QUESTION

How do the density of states and the temperature enter the capacitance of a gated two-dimensional channel?

I have one parabolic subband with its bottom at E₁, two spin states and g_v equivalent valleys. It is in equilibrium at temperature T with Fermi level E_F. A metal gate lies above it, with an oxide in between. When the gate adds electrons, E_F − E₁ has to rise as well, and I want to write this as a capacitance C_dos in series with the oxide. How does C_dos depend on E_F − E₁ and on the electron density? When does it become independent of the density? And what are the numbers for a GaN channel at 300 K?

ANSWER

The result is

C_dos = q² D / (1 + exp[(E₁ − E_F)/kT]), with D = g_v m_d/(πħ²).

It tends to the density-independent value q²D when E_F lies many kT above E₁. The seven problems below build this up and then put in the numbers.

Conventions: q > 0 is the elementary charge, so an electron carries −q. Electron energies count upward. k is Boltzmann's constant, and wave vectors are written κ. Densities and capacitances are per unit area. I write Δ = E_F − E₁ and η = Δ/kT.

PROBLEM 1. The density of states

In each valley the energy is E = E₁ + ħ²κ_x²/(2m_x) + ħ²κ_y²/(2m_y), with κ measured from the valley minimum along the principal axes. Find the number of states per area and energy, counting both spins and all g_v valleys.

Solution. States with energy below E₁ + ε lie inside an ellipse with semi-axes √(2m_x ε)/ħ and √(2m_y ε)/ħ. Its area is

π · √(2m_x ε) · √(2m_y ε)/ħ² = 2π m_d ε/ħ², with m_d = √(m_x m_y).

For periodic boundary conditions on a large area A, each allowed κ takes up (2π)²/A. Two spins and g_v valleys give the number of states per area

2 g_v · (2π m_d ε/ħ²)/(4π²) = g_v m_d ε/(πħ²).

The derivative with respect to ε is

D = g_v m_d/(πħ²) for E > E₁, and zero below.

D does not depend on energy. The spin factor 2 is already inside it, and m_d is the mass of a single valley. The orientation of the ellipse does not enter, so valleys that are rotated against each other contribute equally.

PROBLEM 2. The density at temperature T

Find the electron density n as a function of Δ, and invert the relation.

Solution. Fermi–Dirac occupation of the constant density of states gives, with y = (E − E₁)/kT,

n = D kT ∫₀^∞ dy / (1 + exp(y − η)).

The integrand is a total derivative:

1/(1 + exp(y − η)) = exp(η − y)/(1 + exp(η − y)) = −(d/dy) ln[1 + exp(η − y)].

The logarithm vanishes at y → ∞, so the lower limit gives the whole integral:

n = D kT ln(1 + exp η).

The combination n_T = D kT is a density set by the temperature. With s = n/n_T the relation reads s = ln(1 + exp η), and its inverse is

Δ = kT ln(exp s − 1).

The Fermi level lies at the subband bottom when exp s = 2, that is, at n = n_T ln 2.

PROBLEM 3. The capacitance of the subband

Let φ be the electrostatic potential at the channel. The subband moves rigidly with it, E₁ = constant − qφ, while a grounded contact holds E_F fixed. Define C_dos as the change of the magnitude qn of the electron charge per change of φ. Evaluate it at constant T.

Solution. From E₁ = constant − qφ follows dΔ = q dφ. Hence

C_dos = d(qn)/dφ = q² dn/dΔ.

Differentiating the density of Problem 2,

dn/dΔ = D kT · (1/kT) · exp η/(1 + exp η) = D/(1 + exp(−η)),

and therefore

C_dos = q² D/(1 + exp[(E₁ − E_F)/kT]).

A second route shows what the denominator means. Let f be the Fermi function. It depends on E − E_F, so raising E_F changes it by −∂f/∂E per unit energy. Summed over the subband,

dn/dΔ = D ∫ (−∂f/∂E) dE = D [f(E₁) − f(∞)] = D f(E₁), with the integral from E₁ to ∞.

The temperature factor is thus the occupation of a state at the subband bottom. The peak −∂f/∂E is centred on E_F, and the part of it that lies below E₁ finds no states.

PROBLEM 4. Capacitance against density

Express C_dos through n. Find its limits, and the density at which it reaches a fraction p of its largest possible value.

Solution. Problem 2 gives 1 + exp η = exp s. Then

1/(1 + exp(−η)) = exp η/(1 + exp η) = (exp s − 1)/exp s = 1 − exp(−s),

so that

C_dos = q² D [1 − exp(−n/n_T)].

For n ≪ n_T the bracket tends to n/n_T, and C_dos → q²n/kT. The mass and the valley number have dropped out. For n ≫ n_T the bracket tends to 1, and C_dos → q²D. The density and the temperature have dropped out.

For s > 0 the bracket is smaller than 1 and also smaller than s. C_dos therefore lies below both limiting expressions at every density. The slope

dC_dos/dn = (q²/kT) exp(−n/n_T)

shows how the density dependence dies away: each further n_T of electrons reduces the slope by a factor e.

Setting the bracket equal to p gives

n_p = n_T ln[1/(1 − p)] and Δ_p = kT ln[p/(1 − p)].

Half of the saturation value belongs to n = n_T ln 2 and Δ = 0.

PROBLEM 5. What heating does

D is taken as independent of T. How does C_dos change with temperature (a) at constant density, (b) at constant Δ?

Solution. (a) With n fixed, the temperature enters through n_T = D kT, and

dC_dos/dT = −q² D · [n/(D k T²)] · exp[−n/(D kT)] < 0.

Heating lowers the capacitance, from q²D at T → 0 towards q²n/kT at high temperature.

(b) With Δ fixed, differentiation of the result of Problem 3 gives

dC_dos/dT = −q² D · [Δ/(kT²)] · exp(−η)/(1 + exp(−η))².

The sign is opposite to that of Δ. For Δ > 0 the capacitance falls from q²D towards q²D/2. For Δ < 0 it rises from zero towards q²D/2. For Δ = 0 it stays at q²D/2.

The two answers agree because Δ does not stay constant when n does. At fixed n,

dΔ/dT = k { ln(exp s − 1) − s/[1 − exp(−s)] }.

The logarithm is smaller than s and the second term is larger than s, so the braces are negative. Heating at fixed density lowers the Fermi level relative to the subband. For Δ < 0 this outweighs the rise found in (b), since the total change in (a) is negative.

PROBLEM 6. The series connection with the gate

An oxide of thickness t and relative permittivity ε_ox lies between a metal gate and the semiconductor. Treat the channel charge as a sheet at a fixed depth z below the oxide, in a semiconductor of relative permittivity ε_s. The following stay constant: the field below the sheet, all charges and dipoles at the interfaces, the work function of the gate, and the energy of E₁ relative to −qφ at the sheet. Find C = q dn/dV_G, where V_G is the gate voltage against the grounded channel contact.

Solution. Let dn electrons per area be added. The sheet charge changes by −q dn. The field below the sheet is constant, so by Gauss's law the electric displacement above it, counted from gate to channel, grows by q dn. The interface charges are constant, so this change is the same in the oxide and in the semiconductor. The potential difference between gate and sheet grows by

dφ_G − dφ = q dn [t/(ε_ox ε₀) + z/(ε_s ε₀)] = q dn/C_geo,

which defines the geometric capacitance C_geo. Problem 3 gives the change of potential at the sheet itself:

dφ = q dn/C_dos.

With a constant work function, dV_G = dφ_G. Adding the two lines and dividing by q dn,

1/C = 1/C_geo + 1/C_dos.

For a finite step from n_a to n_b, the first part integrates to a linear term and the second to the change of Δ/q:

V_G(n_b) − V_G(n_a) = q(n_b − n_a)/C_geo + (kT/q) ln{[exp(n_b/n_T) − 1]/[exp(n_a/n_T) − 1]}.

It is also useful to express C_dos as a length. A layer of the semiconductor with thickness z_dos = ε_s ε₀/C_dos has the capacitance C_dos. The density of states therefore acts on C as if the sheet lay deeper by z_dos.

PROBLEM 7. A GaN channel at 300 K

A model GaN channel lies in a plane normal to the c axis and has one occupied subband. Its assumed band parameters are g_v = 1 and m_d = 0.2 m_e, where m_e is the free-electron mass. The oxide has an assumed thickness t = 4 nm and an assumed relative permittivity ε_ox = 20. The assumed sheet depth is z = 2 nm. The field points along c, so ε_s = 10.4 is used, the static value along c at 300 K (compiled value, Ioffe Institute). Find C_dos and C at the densities 10¹², 3 × 10¹² and 10¹³ cm⁻², and the gate voltage step from the first to the last.

Solution. First the scales of the subband:

Thermal energy: kT = 25.9 meV
Density of states: D = 8.35 × 10¹³ eV⁻¹ cm⁻²
Thermal density: n_T = D kT = 2.16 × 10¹² cm⁻²
Saturation value: q²D = 0.134 F/m²
Geometric capacitance: C_geo = 0.0226 F/m²

Problem 2 gives Δ, Problem 4 gives C_dos, and Problem 6 gives C and z_dos:

At n = 10¹² cm⁻²
  Δ = −13.7 meV
  C_dos = 0.0496 F/m²
  z_dos = 1.86 nm
  C = 0.0155 F/m²

At n = 3 × 10¹² cm⁻²
  Δ = 28.5 meV
  C_dos = 0.100 F/m²
  z_dos = 0.916 nm
  C = 0.0184 F/m²

At n = 10¹³ cm⁻²
  Δ = 119 meV
  C_dos = 0.133 F/m²
  z_dos = 0.695 nm
  C = 0.0193 F/m²

At the lowest density the Fermi level lies below the subband bottom, and C_dos is less than half of q²D. To find where saturation sets in, take p = 0.95 in Problem 4. This fraction is reached at

n_p = 6.47 × 10¹² cm⁻², with Δ_p = 76.1 meV.

The middle density lies below n_p and the highest lies above it. In this model, then, the channel crosses from the density-dependent to the nearly density-independent range within the listed densities.

The full C_dos is compared here with its two limits, q²n/kT and q²D, as a function of density for the GaN channel at 300 K, with m_d = 0.2 m_e and g_v = 1. It follows the first limit at low density and the second at high density, and it lies clearly below both where they cross, at n = n_T. At the marked density n_p it has reached 95 percent of q²D.

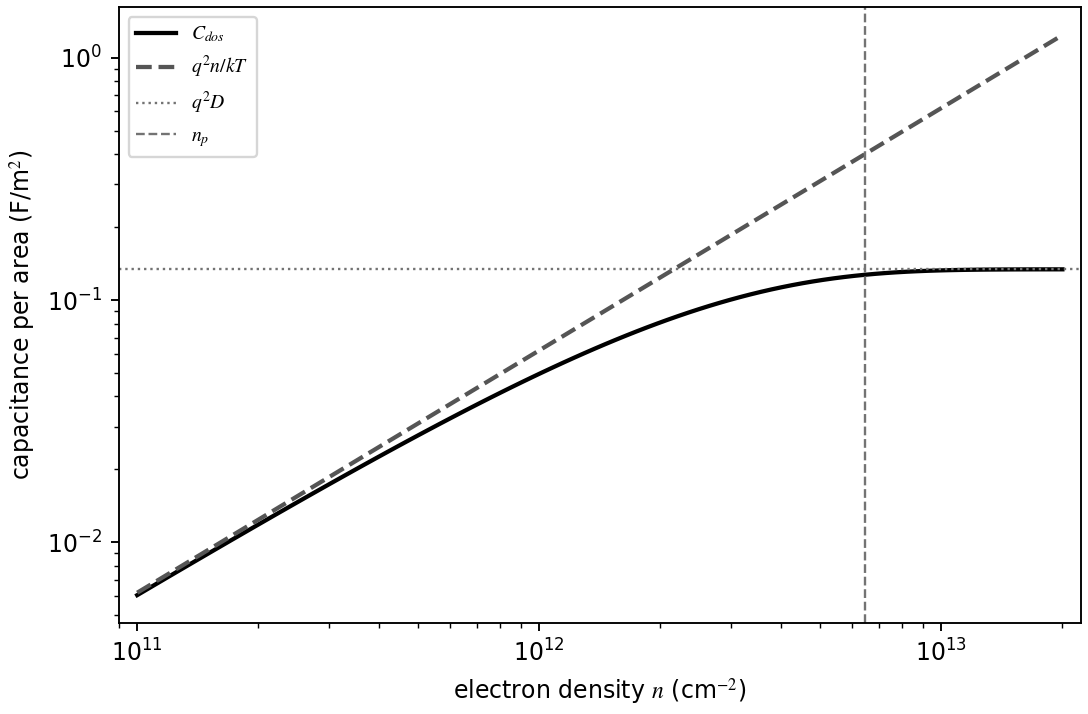

The series connection lowers C below C_geo by 31.3 percent at the lowest density and by 14.5 percent at the highest. The reduction does not vanish in the degenerate limit, because C_dos saturates at a finite value. There C tends to

C_geo q²D/(C_geo + q²D) = 0.0193 F/m².

For the voltage step, the two terms of Problem 6 are

geometric part: 0.639 V
rise of Δ/q: 0.133 V
sum: 0.772 V

A calculation with C_geo alone would miss the second part. These capacitances and voltages belong to the model with the stated mass, valley number and layer dimensions. For its GaN channel at 300 K,

C_dos = (0.134 F/m²) / (1 + exp[(E₁ − E_F)/(25.9 meV)]).